Dear colleague,

Your tetrafunctional epoxy and tetrafunctional diamine, mixed with equal numbers of reactive groups, gel at one third conversion if they follow the ideal model set out below. In that model the threshold is fixed by counting bonds, while concentration and rate constant fix the time needed to reach it.

\subsection*{Premises and dimensions}

Let each A monomer carry $f$ reactive groups and each B monomer $g$. In your bonding adhesive the A groups are epoxide rings and the B groups are the four amine hydrogens of the diamine, so $f=g=4$. The initial concentrations of groups are $a$ and $b$, their ratio is $r=a/b$, and the reacted fractions, or conversions, are $p$ for A and $q$ for B.

I assume four things. First, an A group reacts with a B group and with nothing else, irreversibly and without a by-product. Second, all groups of one kind are equally reactive and react independently of one another. Third, finite molecules contain no loops. Fourth, the mixture is uniform, unbounded and of constant volume. The gel point is the conversion beyond which a nonzero fraction of the monomers belongs to an infinite molecule, the gel.

Each bond uses one group of each kind, so $ap=bq$, or $q=rp$. Where time is needed I add a second-order rate law with rate constant $k$, starting from $p=0$ at $t=0$:
\begin{equation}\label{rate}
\frac{dp}{dt}=kb\,(1-p)(1-q).
\end{equation}

The gel conversion $p_c$ can depend on $f$, $g$, $a$, $b$ and $k$. Of these, $k$ alone contains the dimension of time, so it cannot enter a pure number; $a$ and $b$ share one dimension and enter through their ratio. Time supplies one more dimensionless combination, which I choose symmetric in the two components:
\begin{equation}\label{dim}
\tau=kct,\qquad c=\sqrt{ab},\qquad t_c=\frac{\tau_c(f,g,r)}{kc}.
\end{equation}
Here $t_c$ is the gel time. Dilution with an inert solvent at fixed $k$ therefore leaves $p_c$ unchanged and lengthens $t_c$ as $1/c$. Temperature enters this model through $k$ and does not move $p_c$ either. If $k$ varies during a heating ramp, dividing Eq.~\eqref{rate} by $k$ shows that the results for $\tau$ hold with $\tau=c\int k\,dt$.

Unless I say otherwise, a crossover is the point at which a quantity is twice the leading term of its expansion.

\subsection*{The gel point}

Pick an A monomer at random and walk outward along its bonds. It has on average $fp$ B neighbours. Each of these has $g-1$ further groups and leads to $(g-1)q$ new A monomers, each of which leads to $(f-1)p$ new B monomers. Without loops no monomer is met twice, and independence lets me multiply these averages. Two steps outward thus multiply the population of a shell by
\begin{equation}\label{lam}
\lambda=Kpq=Krp^2,\qquad K=(f-1)(g-1).
\end{equation}
The successive shells of B monomers hold $fp$, $fp\lambda$, $fp\lambda^2,\dots$ members, and each is followed by an A shell $(g-1)q$ times as populous. For $\lambda<1$ the geometric series gives the mean number of monomers in the molecule containing the chosen one:
\begin{equation}\label{size}
N=1+\frac{fp\,[1+(g-1)q]}{1-\lambda}.
\end{equation}
This diverges at $\lambda=1$. For $K>1$, the extinction theorem for branching processes with independent, identically distributed offspring gives an infinite molecule with nonzero probability if $\lambda>1$, and with zero probability if $\lambda\le1$. The gel point is therefore
\begin{equation}\label{gel}
p_c=\frac{1}{\sqrt{r(f-1)(g-1)}},\qquad q_c=rp_c,
\end{equation}
provided neither conversion exceeds 1. That proviso reads $1/K\le r\le K$. At either end of this interval $\lambda$ reaches 1 just as the minority groups run out, so a nonzero amount of gel requires
\begin{equation}\label{window}
\frac1K<r<K.
\end{equation}
For your adhesive $K=9$, the window is $1/9<r<9$, and the balanced mixture has $p_c=q_c=1/3$.

\subsection*{Limits of the group ratio}

With $\epsilon=K^{-1/2}$ and $u=\frac12\ln r$, Eq.~\eqref{gel} becomes
\begin{equation}\label{sym}
p_c=\epsilon e^{-u},\qquad q_c=\epsilon e^{u}.
\end{equation}
Replacing $r$ by $1/r$ exchanges the two conversions, whether or not $f=g$. Near balance put $r=1+\Delta$; the binomial series gives
\begin{equation}
\frac{p_c}{\epsilon}=1-\frac{\Delta}{2}+\frac{3\Delta^2}{8}+O(\Delta^3),\qquad
\frac{q_c}{\epsilon}=1+\frac{\Delta}{2}-\frac{\Delta^2}{8}+O(\Delta^3).
\end{equation}
To first order, a relative error in the mixing ratio appears at half its size in either conversion, with opposite signs. In the reacted fraction of all groups the first-order terms cancel:
\begin{equation}
\frac{ap_c+bq_c}{a+b}=\frac{\epsilon}{\cosh u}=\epsilon\left[1-\frac{u^2}{2}+O(u^4)\right].
\end{equation}
The sensitivity you find to a weighing error thus depends on which conversion you record.

The limits of small and large $r$ lie outside the window, and there the quantity to follow is the final size $N_\infty$. For $r<1/K$ the reaction ends at $p=1$, $q=r$, and Eq.~\eqref{size} gives
\begin{equation}
N_\infty=1+f+\frac{f^2(g-1)\,r}{1-Kr}=1+f+f^2(g-1)\,r+O(r^2).
\end{equation}
The leading term is a star, one A monomer capped by $f$ B monomers. The correction counts the stars joined through a shared B monomer. For your adhesive $N_\infty=5+48r+O(r^2)$, and the crossover $N_\infty=10$ lies at $r=0.0538$.

For $r>K$ the reaction ends at $q=1$, $p=1/r$, and
\begin{equation}
N_\infty=1+\frac{fg}{r-K}=1+\frac{fg}{r}+O(r^{-2}).
\end{equation}
The leading term is now an unreacted A monomer. The crossover lies at $r=K+fg$, which is 25 for your adhesive. On both sides the final size diverges as the inverse distance from the edge of the window.

\subsection*{Limits of the functionality}

For large functionalities, expand each factor of Eq.~\eqref{gel} using $(f-1)^{-1/2}=f^{-1/2}[1+1/(2f)+O(f^{-2})]$. Then
\begin{equation}
p_c=\frac{1}{\sqrt{rfg}}\left[1+\frac{1}{2f}+\frac{1}{2g}+O(f^{-2}+g^{-2})\right].
\end{equation}
In leading order the mean numbers of bonds on an A and on a B monomer, $fp_c$ and $gq_c$, have the product 1. The correction arises because the bond by which the walk enters a monomer cannot also carry it onward. For $f=g=4$ and $r=1$ the leading term is $1/4$ and the corrected value is $5/16$, against the full $1/3$. For $f=g$ the full result is $f/(f-1)$ times the leading term, so the crossover is at $f=2$.

At the small end, $f=1$ or $g=1$ gives $\lambda=0$. The choice $f=g=2$ gives linear chains with $\lambda=pq$, which stays below 1 while any group is unreacted. To approach this boundary continuously, let a fraction $\phi$ of the A groups sit on monofunctional monomers of the same reactivity. A bond from a B group then reaches an $f$-functional monomer with probability $1-\phi$, and the gel point and the window follow from Eqs.~\eqref{gel} and \eqref{window} with $(f-1)(g-1)$ replaced by
\begin{equation}
K'=(1-\phi)K.
\end{equation}
At fixed $r$, with the monofunctional groups counted in $a$, a small fraction $\phi$ multiplies $p_c$ by $(1-\phi)^{-1/2}=1+\phi/2+O(\phi^2)$. With $\phi=0.2$ the full expression puts the gel point of your balanced mixture at $p_c=0.373$.

The window closes at $K'=1$, which for your adhesive means $\phi=8/9$. Just before it closes, write $K'=1+\kappa$ with small positive $\kappa$. The window is then $|\ln r|<\kappa-\kappa^2/2+O(\kappa^3)$, and the balanced mixture gels at
\begin{equation}
p_c=1-\frac{\kappa}{2}+\frac{3\kappa^2}{8}+O(\kappa^3).
\end{equation}
Both the tolerance in mixing and the reserve of unreacted groups vanish linearly in $\kappa$.

\subsection*{Limits of the conversion}

Return to $\phi=0$ and measure the distance from the gel point by $\delta=p/p_c-1$, so that $\lambda=(1+\delta)^2$. At small conversion and just below the threshold, Eq.~\eqref{size} gives respectively
\begin{equation}
N=1+fp+f(g-1)rp^2+O(p^3),\qquad
N=\frac{fp_c[1+(g-1)q_c]}{2|\delta|}+O(1).
\end{equation}
The amplitude of the divergence depends on the formulation, while its exponent does not. For your balanced mixture a common factor cancels, leaving
\begin{equation}
N=\frac{1+p}{1-3p}=\frac{4}{3|\delta|}-\frac13\qquad(p<1/3).
\end{equation}
The crossover from free monomers to growing molecules, $N=2$, lies at $p=1/7$.

Above the threshold, let $X$ be the probability that a given A group leads outward from its monomer to an infinite branch, and let $Z$ be the same for a B group. An A group does so if it has reacted and at least one of the other $g-1$ groups of its partner does so. Hence
\begin{equation}\label{fix}
X=p\,[1-(1-Z)^{g-1}],\qquad Z=q\,[1-(1-X)^{f-1}],
\end{equation}
and the extinction theorem selects the largest solution between 0 and 1. The fraction of A monomers in the gel is $G=1-(1-X)^f$. Inserting the second equation into the first and expanding in $X$ gives
\begin{equation}
X=\lambda X\left[1-\frac{DX}{2}+O(X^2)\right],\qquad D=f-2+(g-2)(f-1)q.
\end{equation}
For $K>1$ and $q>0$ the coefficient $D$ is positive. The nonzero root then yields
\begin{equation}\label{onset}
G=\frac{2f(\lambda-1)}{D}+O\big((\lambda-1)^2\big),
\end{equation}
with $D$ evaluated at the threshold. The gel fraction starts from zero with finite slope.

Equation~\eqref{onset} also gives the final gel fraction just inside the window. At the amine-rich edge of your adhesive, $p=1$, $\lambda=9r$ and $D=8/3$, so $G\simeq3(9r-1)$. At the epoxy-rich edge, $q=1$, $\lambda=9/r$ and $D=8$, so $G\simeq9/r-1$. The yield of gel thus falls continuously to zero at both edges.

For your balanced mixture $X=Z$, and Eq.~\eqref{fix} divided by $X$ is the quadratic $1=p(3-3X+X^2)$. Its root between 0 and 1 gives
\begin{equation}\label{G}
G=1-\left(\frac{\sqrt{4/p-3}-1}{2}\right)^4\qquad(p\ge1/3).
\end{equation}
Near the threshold the quadratic gives $X=\delta-2\delta^2/3+O(\delta^3)$, and near full conversion $1-X=(1-p)+(1-p)^3+O((1-p)^4)$. The two regimes are therefore
\begin{equation}
G=4\delta-\frac{26}{3}\delta^2+O(\delta^3),\qquad
1-G=(1-p)^4\left[1+4(1-p)^2+O((1-p)^3)\right].
\end{equation}
The leading term of the second form is the probability that all four groups of a monomer are unreacted. I place the crossover between onset and saturation at $G=1/2$. There $1-X=2^{-1/4}$, and the quadratic gives $p=1/(1+2^{-1/4}+2^{-1/2})=0.392$.

\subsection*{Limits of the gel time}

Put $s=\sqrt{pq}=pe^{u}$, which equals $\epsilon$ at the gel point. Equation~\eqref{rate} becomes
\begin{equation}\label{ode}
\frac{ds}{d\tau}=(1-se^{-u})(1-se^{u})=1-2s\cosh u+s^2.
\end{equation}
Integration by partial fractions from $s=0$ to $s=\epsilon$ gives, inside the window and for $r\ne1$,
\begin{equation}\label{time}
\tau_c=\frac{\epsilon}{q_c-p_c}\ln\frac{1-p_c}{1-q_c}.
\end{equation}
At $r=1$ the same equation gives $p=\tau/(1+\tau)$, and the gel time is
\begin{equation}\label{t0}
\tau_0=\frac{\epsilon}{1-\epsilon}=\frac{1}{\sqrt K-1},
\end{equation}
which is $1/2$ for your adhesive.

For large $K$ at fixed $r$ both conversions are small. Expanding the logarithm in Eq.~\eqref{time} gives
\begin{equation}\label{series}
\tau_c=\epsilon\left[1+\frac{p_c+q_c}{2}+\frac{p_c^2+p_cq_c+q_c^2}{3}+\cdots\right].
\end{equation}
The leading term is the time needed at the initial reaction rate, and the corrections describe the depletion of groups. By Eq.~\eqref{sym}, every term is a positive multiple of an exponential of $u$ or a positive constant. The sum is thus convex in $u$, and since it is also even, it is least at $r=1$.

The opposite limit is reached with the monofunctional additive, which leaves the rate law unchanged. Putting $K'=1+\kappa$ in place of $K$ in Eq.~\eqref{t0} gives $\tau_0=2/\kappa+1/2+O(\kappa)$. The crossover from the large-$K$ regime, $\tau_0=2\epsilon$, lies at $K=4$. Your adhesive is on the large-$K$ side and would reach the crossover at $\phi=5/9$.

Near balance, the right side of Eq.~\eqref{ode} is $(1-s)^2-su^2+O(u^4)$. Expanding its reciprocal adds $u^2\int_0^\epsilon s(1-s)^{-4}ds$ to $\tau_0$, so
\begin{equation}\label{near}
\tau_c=\tau_0\left[1+\frac{\epsilon(3-\epsilon)}{6(1-\epsilon)^2}\,u^2+O(u^4)\right].
\end{equation}
For your adhesive the coefficient of $u^2$ is $1/3$.

Near an edge of the window, let $\eta$ be the fraction of minority groups still unreacted at the gel point. The two conversions are then $1-\eta$ and $\epsilon^2/(1-\eta)$. Their difference is $1-\epsilon^2-\eta(1+\epsilon^2)+O(\eta^2)$, and the unreacted fraction of the majority is $1-\epsilon^2-\eta\epsilon^2+O(\eta^2)$. With $\Lambda=\ln[(1-\epsilon^2)/\eta]$, Eq.~\eqref{time} becomes
\begin{equation}\label{edge}
\tau_c=\frac{\epsilon}{1-\epsilon^2}\left[\Lambda+\eta\,\frac{(1+\epsilon^2)\Lambda-\epsilon^2}{1-\epsilon^2}+O(\eta^2\Lambda)\right].
\end{equation}
The gel time diverges logarithmically at the edge. For your adhesive at $r=8$, where $\eta=0.0572$, the leading term gives 1.03 and the corrected form 1.10, against the full value 1.11.

I place the crossover between the balanced and edge regimes where Eqs.~\eqref{near} and \eqref{edge}, each with its displayed correction, agree. For your adhesive this happens at $r=5.02$ and at its reciprocal, 0.199. There both expansions lie 10\% below Eq.~\eqref{time}.

Against the full gel time of Eq.~\eqref{time}, the expansions \eqref{near} and \eqref{edge}, each with its displayed correction, both fall short, as the plot shows for $f=g=4$ on the epoxy-rich side of the window. The first follows the slow rise of $\tau_c$ from $\tau_0=1/2$ but misses the logarithmic divergence at $r=9$, while the second is the closer one beyond the crossover at $r=5.02$. The amine-rich side follows by replacing $r$ with $1/r$.

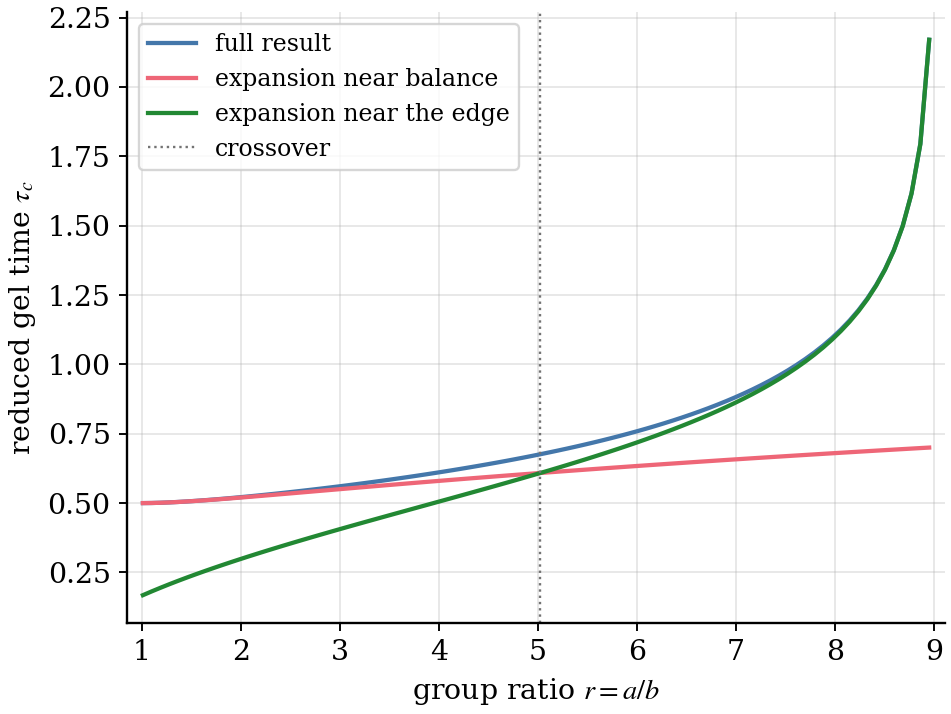

\subsection*{Numbers for a model bond layer}

To turn $\tau_c$ into seconds I take a model adhesive with four assumed parameters: an epoxy molar mass $M_A=400$ g/mol, a diamine molar mass $M_B=200$ g/mol, a density $\rho=1.2$ g/cm$^3$ at every mixing ratio, and $k=0.1$ cm$^3$/(mol\,s) at the bonding temperature. The times and mass fractions below belong to this model, which contains no solvent or additive.

The masses per mole of groups are $E_A=M_A/f$ and $E_B=M_B/g$. Since $aE_A+bE_B=\rho$, the concentration scale and the mass fraction of hardener are
\begin{equation}\label{mass}
c=\frac{\rho\sqrt r}{rE_A+E_B},\qquad w_B=\frac{E_B}{rE_A+E_B}.
\end{equation}
The window of Eq.~\eqref{window} extends from 5.26\% to 81.8\% hardener by mass. Within it, Eqs.~\eqref{dim}, \eqref{gel}, \eqref{time}, \eqref{t0} and \eqref{mass} give the following values.

\begin{center}
\begin{tabular}{cccccc}
$r$ & $w_B$ (\%) & $p_c$ & $q_c$ & $\tau_c$ & $t_c$ (s)\\
\hline
1/8 & 80 & 0.943 & 0.118 & 1.11 & 1629\\
1/2 & 50 & 0.471 & 0.236 & 0.521 & 615\\
1 & 33.3 & 0.333 & 0.333 & 0.500 & 625\\
2 & 20 & 0.236 & 0.471 & 0.521 & 768\\
8 & 5.88 & 0.118 & 0.943 & 1.11 & 2769
\end{tabular}
\end{center}

The column of $\tau_c$ is symmetric under $r\to1/r$. The column of $t_c$ is not, because $E_A\ne E_B$ makes $c$ asymmetric under this exchange. With $\mu=(E_A-E_B)/(E_A+E_B)$, here 0.333, Eq.~\eqref{mass} makes $1/c$ proportional to $\cosh u+\mu\sinh u$. Multiplying by Eq.~\eqref{near} at $\epsilon=1/3$ gives
\begin{equation}
\frac{t_c(r)}{t_c(1)}=1+\mu u+\frac56u^2+O(u^3).
\end{equation}
The gel time in seconds therefore has a first-order sensitivity to mixing that $\tau_c$ lacks. By the full formulas, an epoxy excess of 5\% lowers $p_c$ by 2.4\% and yet lengthens $t_c$ by 0.86\%.

Multiplying Eq.~\eqref{series} by $1/c$ again gives a sum of exponentials of $u$ with positive coefficients, so $t_c$ has a single minimum. The quadratic expansion puts it at $u=-3\mu/5$, or $r=0.670$. Minimising the full expression gives $r=0.664$, on the amine-rich side, with $t_c=604$ s.

For the balanced layer, $t=p/[kc(1-p)]$ converts the crossovers in conversion into a schedule. The mean size $N$ doubles after 208 s, the gel appears after 625 s, and half of the monomers belong to it after 807 s. In this model layer all molecules are finite up to the second of these times, and all three times scale as $1/(kc)$.